\section*{Generation width at the crossover of node leakage}

\textbf{Statement.} In a long, one-sided n$^+$p storage-node junction, the generation and diffusion currents are equal when
\begin{equation}
n_i(T)=\frac{N W\tau_r}{L\tau_g},
\label{eq:cross}
\end{equation}
provided that the whole depletion width $W$ generates at the rate $n_i/\tau_g$. Here $N$ is the acceptor density of the p body, $L$ the electron diffusion length, $\tau_r$ the recombination lifetime and $\tau_g$ the generation lifetime.

If full-width generation is not assumed, the first correction replaces $W$ by
\begin{equation}
W_g=W\,\frac{\sqrt{\psi_2}-\sqrt{\psi_1}}{\sqrt{V}},
\label{eq:wg}
\end{equation}
\begin{equation}
\psi_1=\theta\ln\frac{N}{2n_i},\qquad
\psi_2=V_R+\theta\ln\frac{2N}{n_i}.
\label{eq:psi}
\end{equation}
Here $\theta=k_BT/q$, $V_R>0$ is the reverse bias, and $V=V_R+\theta\ln(NN_+/n_i^2)$ is the total potential drop, with $N_+$ the donor density of the node. In the contaminated model junction below, the correction lowers the crossover value of $n_i$ by 46.3 percent and the crossover temperature by 29.3 K.

\textbf{Premises.} Currents are magnitudes per unit area. The depletion charge density is $-qN$, the potential drop lies in the p body, carriers obey Boltzmann statistics, and the quasi-Fermi levels are flat across the depletion region. The traps lie at the intrinsic level and have equal electron and hole lifetimes $\tau_g/2$. For $N\gg 2n_i$ this gives $\tau_r=\tau_g/2$ in the neutral body.

\textbf{Where the assumption enters.} In the neutral body the equilibrium electron density is $n_0=n_i^2/N$. At the depletion edge the density is $n_0e^{-V_R/\theta}$, and deep in the body it returns to $n_0$. The diffusion equation with $L^2=D\tau_r$, where $D$ is the electron diffusivity, then gives
\begin{equation}
J_d=\frac{q n_i^2L}{N\tau_r}\left(1-e^{-V_R/\theta}\right).
\label{eq:jd}
\end{equation}
In the depletion region $np=n_i^2e^{-V_R/\theta}$. The Shockley--Read--Hall generation rate is therefore
\begin{equation}
G=\frac{n_i^2-np}{(\tau_g/2)(n+p+2n_i)}
=\frac{n_i}{\tau_g}\left(1-e^{-V_R/\theta}\right)f,
\qquad f=\frac{1}{1+(n+p)/(2n_i)}.
\label{eq:srh}
\end{equation}
The generation current is $J_g=q\int_0^W G\,dx$, with $x$ measured from the neutral edge towards the node. Setting $f=1$ everywhere turns $\int_0^W f\,dx$ into $W$. This is the assumption under examination. The bias factor is common to both currents and cancels, so $J_g=J_d$ gives (\ref{eq:cross}).

\textbf{Derivation of the correction.} Let $\psi$ be the potential relative to the neutral body. Poisson's equation gives
\begin{equation}
\psi(x)=\frac{qN x^2}{2\varepsilon}=V\frac{x^2}{W^2},
\qquad W=\sqrt{\frac{2\varepsilon V}{qN}},
\label{eq:pot}
\end{equation}
where $\varepsilon$ is the permittivity. The hole density is $p=Ne^{-\psi/\theta}$, and the electron density follows from the product $np$. With the potentials in (\ref{eq:psi}),
\begin{equation}
f=\frac{1}{1+e^{(\psi_1-\psi)/\theta}+e^{(\psi-\psi_2)/\theta}}.
\label{eq:f}
\end{equation}
Holes suppress generation where $\psi<\psi_1$, and electrons suppress it where $\psi>\psi_2$. In the limit $\theta\to0$ with $\psi_1$, $\psi_2$ and $V$ held fixed, $f$ tends to 1 between these potentials and to 0 outside them. By (\ref{eq:pot}) the boundaries lie at $x=W\sqrt{\psi_1/V}$ and $x=W\sqrt{\psi_2/V}$. Their separation is (\ref{eq:wg}), and the corrected crossover condition is
\begin{equation}
n_i(T)=\frac{N W_g\tau_r}{L\tau_g}.
\label{eq:new}
\end{equation}
For $N>2n_i$ and $N_+>2n_i$, one has $\psi_1>0$ and $\psi_2<V$, so $W_g<W$. At fixed temperature the correction reduces the generation current by the factor $W_g/W$.

\textbf{Size in the contaminated junction.} The generation lifetime is $\tau_g=$ 100 ns. The model assumes $N=$ 10¹⁶ cm$^{-3}$, $N_+=$ 10¹⁹ cm$^{-3}$, $V_R=$ 1 V, relative permittivity 12 and $D=$ 20 cm$^2$/s. It also assumes $n_i=N_0e^{-E_g/(2k_BT)}$ with $N_0=$ 2 × 10¹⁹ cm$^{-3}$ and $E_g=$ 1.1 eV. All these parameters and the lifetimes are held constant with temperature. Hence $\tau_r=$ 50 ns and $L=$ 10000 nm.

Since $W$, $\psi_1$ and $\psi_2$ depend on temperature, each crossover condition is solved together with $n_i(T)$:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity at crossover & Full width, (\ref{eq:cross}) & Corrected, (\ref{eq:new})\\
\hline
Generating width (nm) & 475 & 255\\
$n_i$ (cm$^{-3}$) & 2.37 × 10¹⁴ & 1.27 × 10¹⁴\\
Temperature (K) & 562.7 & 533.5\\
\hline
\end{tabular}
\end{center}

At the corrected crossover, numerical integration of (\ref{eq:f}) over the depletion region gives 1.021 times $W_g$. The sharp boundaries therefore account for most of the lost generating width in this model. The ratio $2n_i/N$ is 0.0475 at the uncorrected crossover and 0.0255 at the corrected one.

The generation factor $f$ of (\ref{eq:f}) is plotted against $x/W$ at the corrected crossover temperature of 533.5 K, with $N=$ 10¹⁶ cm$^{-3}$, $N_+=$ 10¹⁹ cm$^{-3}$ and $V_R=$ 1 V. It passes through about one half at the sharp boundaries, $x/W=$ 0.313 and 0.847, stays near 1 over most of the interval between them, and falls towards zero outside. The full-width assumption instead sets $f=1$ across the whole depletion region.

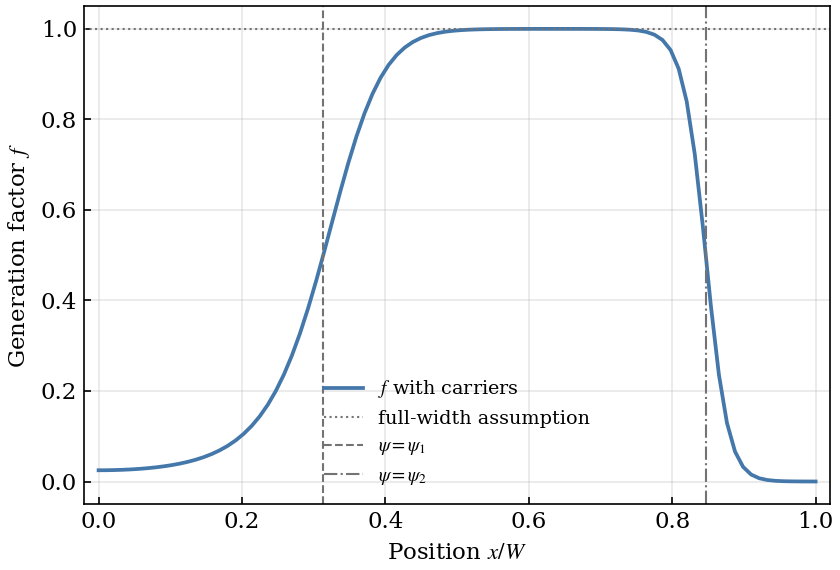

